SOLUTION KEY: THE LEGGETT-RICE SPIN ECHO

Question. A neutral Fermi liquid of spin-½ particles, magnetised along z, receives a tipping pulse of angle φ (0 < φ < π) at time 0 and a π pulse at time t/2. A field gradient G acts throughout. Derive the height h and the phase of the echo at time t from the Landau kinetic equation. Then find how the apparent diffusion coefficient depends on temperature, and evaluate a model case.

PREMISES AND CONVENTIONS

Quantities called vectors below are vectors in spin space; i and j label directions in ordinary space, and a repeated index is summed. A hat marks a unit vector, and ⟨…⟩ is the average over directions p̂ on the Fermi sphere.

P1. The liquid is degenerate and weakly polarised. Its distribution and quasiparticle energy are the 2×2 matrices
   n_p = f_p + s_p·σ,  ε_p = e_p + u_p·σ.
The scalar parts f_p and e_p keep their uniform equilibrium values. In the equation for s_p, terms up to second order in the polarisation are kept.

P2. The spin-dependent interaction is f^a = (F0a + F1a p̂·p̂′)/N(0), where N(0) is the density of states at the Fermi level per volume for both spins together. Stability requires 1 + F0a > 0 and 1 + F1a/3 > 0.

P3. Collisions conserve spin. They relax the l = 1 departure from local equilibrium with one time τ, the same for every spin direction, and τ = C/T² with constant C.

P4. Changes are slow: τ ≪ t and k v_F τ ≪ 1, where k is the wavenumber of the magnetisation helix. Moments with l ≥ 2 are left out. The direct force of the field gradient on the spins is left out too, which requires γB₀t sin φ ≫ 1.

P5. The field is B = (B₀ + Gx)ẑ, and free spins obey dM/dt = γM×B with γ > 0. The initial magnetisation has the uniform magnitude M₀ that belongs to B₀. The pulses are short, uniform rotations. Spin-lattice relaxation and walls are absent.

STEP 1. EQUATION FOR THE SPIN DISTRIBUTION

The Landau kinetic equation for the matrix n is

   ∂n/∂t + (i/ħ)[ε, n] + ½{∂ε/∂p_i, ∂n/∂x_i} − ½{∂ε/∂x_i, ∂n/∂p_i} = I.

The Pauli matrices give [u·σ, s·σ] = 2i(u×s)·σ. The anticommutator of two spin terms is a scalar, so it does not enter the vector part. The gradients of f_p and e_p vanish by P1. With velocity v_i = ∂e/∂p_i, the vector part is therefore

   ∂s/∂t − (2/ħ)u×s + v_i ∂_i s − (∂f/∂e) v_i ∂_i u = I_s.

The polarisation sits near the Fermi surface, where v_i = v_F p̂_i and u depends on direction alone to leading order. Define ν(p̂) = ∫ s de. Since ∫(−∂f/∂e) de = 1, integration over e gives

   ∂ν/∂t − (2/ħ)u×ν + v_F p̂_i ∂_i(ν + u) = I_ν.   (1)

Keep the first two moments, ν = ν₀ + p̂_i a_i. The energy u contains the Zeeman term and the interaction term N(0)⟨f^a ν⟩. With ⟨p̂_i p̂_j⟩ = δ_ij/3 this is

   u = −(γħ/2)B + F0a ν₀ + (F1a/3) p̂_i a_i.   (2)

In equilibrium s = (∂f/∂e)u, hence ν = −u and a_i = 0. Equation (2) then fixes the magnitude

   |ν₀| = (γħB₀/2)/(1 + F0a).   (3)

STEP 2. CONSERVATION OF MAGNETISATION

Average (1) over directions. The collision term vanishes because spin is conserved. In the average of u×ν, the interaction terms contain ν₀×ν₀ and a_i×a_i, which are zero, so the Zeeman torque remains:

   ∂ν₀/∂t = γν₀×B − (v_F/3)(1 + F1a/3) ∂_i a_i.

The magnetisation is M = (γħ/2)N(0)ν₀. With the same prefactor, the magnetisation current is

   J_i = (γħ/2)N(0)(v_F/3)(1 + F1a/3) a_i,

and the conservation law becomes

   ∂M/∂t = γM×B − ∂_i J_i.   (4)

STEP 3. EQUATION FOR THE CURRENT

Multiply (1) by 3p̂_i and average. The l = 1 part of u×ν is

   −(γħ/2)B×a_i + F0a ν₀×a_i + (F1a/3)a_i×ν₀ = −(γħ/2)B×a_i + (F0a − F1a/3)ν₀×a_i.

The streaming term gives v_F(1 + F0a)∂_iν₀ once the direct field force is left out by P4. The l = 1 part of the departure from local equilibrium, ν + u, is (1 + F1a/3)a_i, so the collision term is −(1 + F1a/3)a_i/τ. Converting a_i to J_i and ν₀ to M,

   ∂J_i/∂t − γJ_i×B = (2/ħ)(F0a − F1a/3)ν₀×J_i − (v_F²/3)(1 + F0a)(1 + F1a/3)∂_iM − (1 + F1a/3)J_i/τ.

The left side is the rate of change of J_i in a frame that precesses with the local field. By P4 it is dropped against the collision term. Multiplication by τ/(1 + F1a/3) leaves

   J_i + μM×J_i = −D₀ ∂_iM,  D₀ = v_F²(1 + F0a)τ/3.   (5)

Here μM stands for (2τ/ħ)(F1a/3 − F0a)ν₀/(1 + F1a/3). Its equilibrium magnitude follows from (3). With ω₀ = γB₀,

   μM₀ = ω₀τ (F1a/3 − F0a)/[(1 + F0a)(1 + F1a/3)] = λω₀τ,

   λ = 1/(1 + F0a) − 1/(1 + F1a/3).   (6)

To solve (5), use the fact that X + b×X = c has the solution

   X = [c − b×c + (b·c)b]/(1 + b²).

Insertion proves it: b×X = [b×c − b(b·c) + b²c]/(1 + b²), and adding X gives c. With b = μM and c = −D₀∂_iM,

   J_i = −D₀/(1 + μ²M²) · [∂_iM − μM×∂_iM + μ²(M·∂_iM)M].   (7)

STEP 4. MOTION OF THE MAGNETISATION HELIX

Work in the frame that precesses at ω₀ and write M₊ = M_x + iM_y. The tipping pulse leaves M_z = M₀ cos φ and M₊ = M₀ sin φ. The remaining field Gx turns M₊ at the rate −γGx, which suggests

   M₊ = m(t′) e^{−ikx},  dk/dt′ = γG,  M_z uniform,

where t′ is the running time. This form is consistent with (4) and (7) for three reasons.

(i) The magnitude of M does not depend on x, so M·∂_xM = 0.

(ii) Since ∂_xM_z = 0, the transverse part of the cross product is (M×∂_xM)₊ = iM_z ∂_xM₊.

(iii) Its z part is −k|m|², which is uniform. The current of M_z thus has no divergence, and M_z stays constant between pulses.

Equation (4) now reduces to

   dm/dt′ = −D₀k² (1 − iμM_z) m / [1 + μ²(M_z² + |m|²)].   (8)

Separate the modulus and the phase α of m:

   d ln|m|/dt′ = −D₀k²/[1 + μ²(M_z² + |m|²)],   (9)

   dα/dt′ = −μM_z d ln|m|/dt′.   (10)

STEP 5. THE π PULSE

Let the π pulse turn the spins about the x axis of the precessing frame. Then M_y and M_z change sign, so

   M₊ → M₊*,  k → −k,  α → −α,  M_z → −M_z.

The rotation turns M, ∂_xM and J_x together, so (5) keeps its form and holds directly after the pulse.

Before the pulse k = γGt′. Afterwards k = γG(t′ − t), which reaches zero at t′ = t. At that moment all parts of the sample are in phase and the echo forms. The two halves contribute equally to

   ∫₀ᵗ k² dt′ = 2 · γ²G²(t/2)³/3 = γ²G²t³/12.   (11)

STEP 6. ECHO HEIGHT

Let h = |m|/(M₀ sin φ), which starts at 1. Equation (9) contains M_z², so the sign change of M_z does not affect it. It separates as

   [1 + μ²M₀² cos²φ + μ²M₀² sin²φ h²] dh/h = −D₀k² dt′.

Integrate h from 1 to its value at the echo and use (11):

   (1 + μ²M₀² cos²φ) ln h − μ²M₀² sin²φ (1 − h²)/2 = −γ²G²D₀t³/12.   (12)

This is the Leggett-Rice echo equation. Its left side increases with h, from −∞ as h → 0 to 0 at h = 1, so each echo time t > 0 has one solution between 0 and 1.

STEP 7. ECHO PHASE

Let h₁ be the height just before the π pulse. Equation (10) gives α = −μM₀ cos φ ln h₁ there, and the pulse changes this to +μM₀ cos φ ln h₁. In the second half M_z = −M₀ cos φ, so (10) adds μM₀ cos φ (ln h − ln h₁). The sum is

   α = μM₀ cos φ ln h,  |α| = |μM₀ cos φ| |ln h|.   (13)

The phase is counted from that of the echo with μ = 0. The two halves add because the pulse reverses both the phase already gained and the sense in which more is gained.

STEP 8. APPARENT DIFFUSION COEFFICIENT

Define D_app by the initial decay, ln h = −γ²G²D_app t³/12 for h → 1. There (1 − h²)/2 → −ln h, and the left side of (12) becomes (1 + μ²M₀²) ln h. Hence, for every tipping angle,

   D_app = D₀/(1 + μ²M₀²).   (14)

Take λ > 0. Both D₀ and μM₀ are proportional to τ. Eliminating τ with (5) and (6),

   D_app = [v_F²(1 + F0a)/(3λω₀)] · μM₀/(1 + μ²M₀²).

The derivative of y/(1 + y²) is (1 − y²)/(1 + y²)². It is positive for y < 1 and negative for y > 1, so D_app has its maximum at μM₀ = 1:

   D_max = v_F²(1 + F0a)/(6λω₀).

With τ = C/T² the maximum lies at T* = √(λω₀C), and μM₀ = (T*/T)². Therefore

   D_app = 2D_max/[(T/T*)² + (T*/T)²].   (15)

For T ≪ T* this tends to 2D_max(T/T*)². The apparent coefficient falls as T² on the cold side, while D₀ itself grows as 1/T².

STEP 9. NUMERICAL ILLUSTRATION

The model liquid has F0a = −0.7 and F1a = −0.6 in a field of 1 T. The following are assumed parameters of the model:

   γ = 2 × 10⁸ rad/(s T)
   v_F = 40 m/s
   C = 10⁻¹² s K²
   Fermi wavenumber k_F = 8 nm⁻¹

The experiment is run at T = 15 mK with G = 0.1 T/m, t = 5 ms and φ = 60°.

Coefficients. Equation (6) gives λ = 2.08. The precession rate is ω₀ = 2.00 × 10⁸ rad/s and the collision time is τ = 4.44 ns. It follows that

   μM₀ = 1.85
   D₀ = 7.11 × 10⁻⁷ m²/s

Premises. The largest wavenumber is k = γGt/2, so k v_F τ = 0.0089. The other ratios are τ/t = 8.9 × 10⁻⁷ and 1/(ω₀t sin φ) = 1.2 × 10⁻⁶. On the energy scale ħk_F v_F, the thermal energy k_BT is 0.0061 and the spin energy |ν₀| of (3) is 0.0010. All five numbers are below one hundredth, as P1 and P4 require.

Echo. The right side of (12) is −2.96. Solving (12) for h gives

   h = 0.369

With μ = 0 the height would be exp(−2.96) = 0.0517, so spin rotation makes this echo higher. Equation (13) gives the phase

   α = −0.923 rad

Temperature dependence. The maximum of D_app lies at T* = 20.4 mK, where D_max = 1.92 × 10⁻⁷ m²/s. At the chosen temperature, which is below T*, equation (14) gives D_app = 1.61 × 10⁻⁷ m²/s.

The apparent coefficient D_app is compared with D₀ and with its cold limit 2D_max(T/T*)² as the temperature varies, for the model liquid in a field of 1 T. On the warm side D_app follows D₀; it passes through its maximum at T* and joins the T² law on the cold side, where D₀ keeps rising.

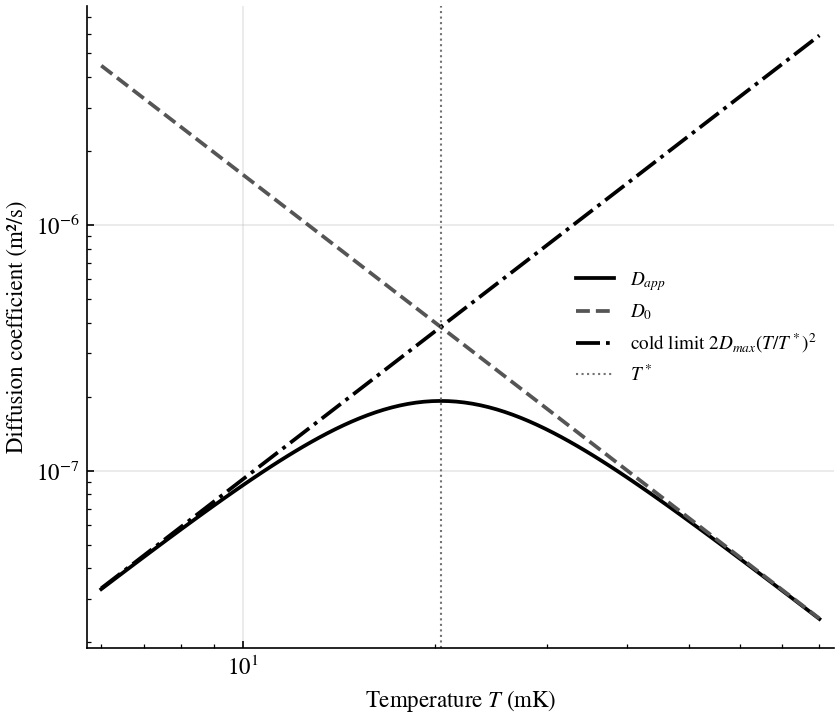

Answer for the model liquid: the echo has the fraction 0.369 of its initial height, and its phase is shifted by 0.923 rad in magnitude.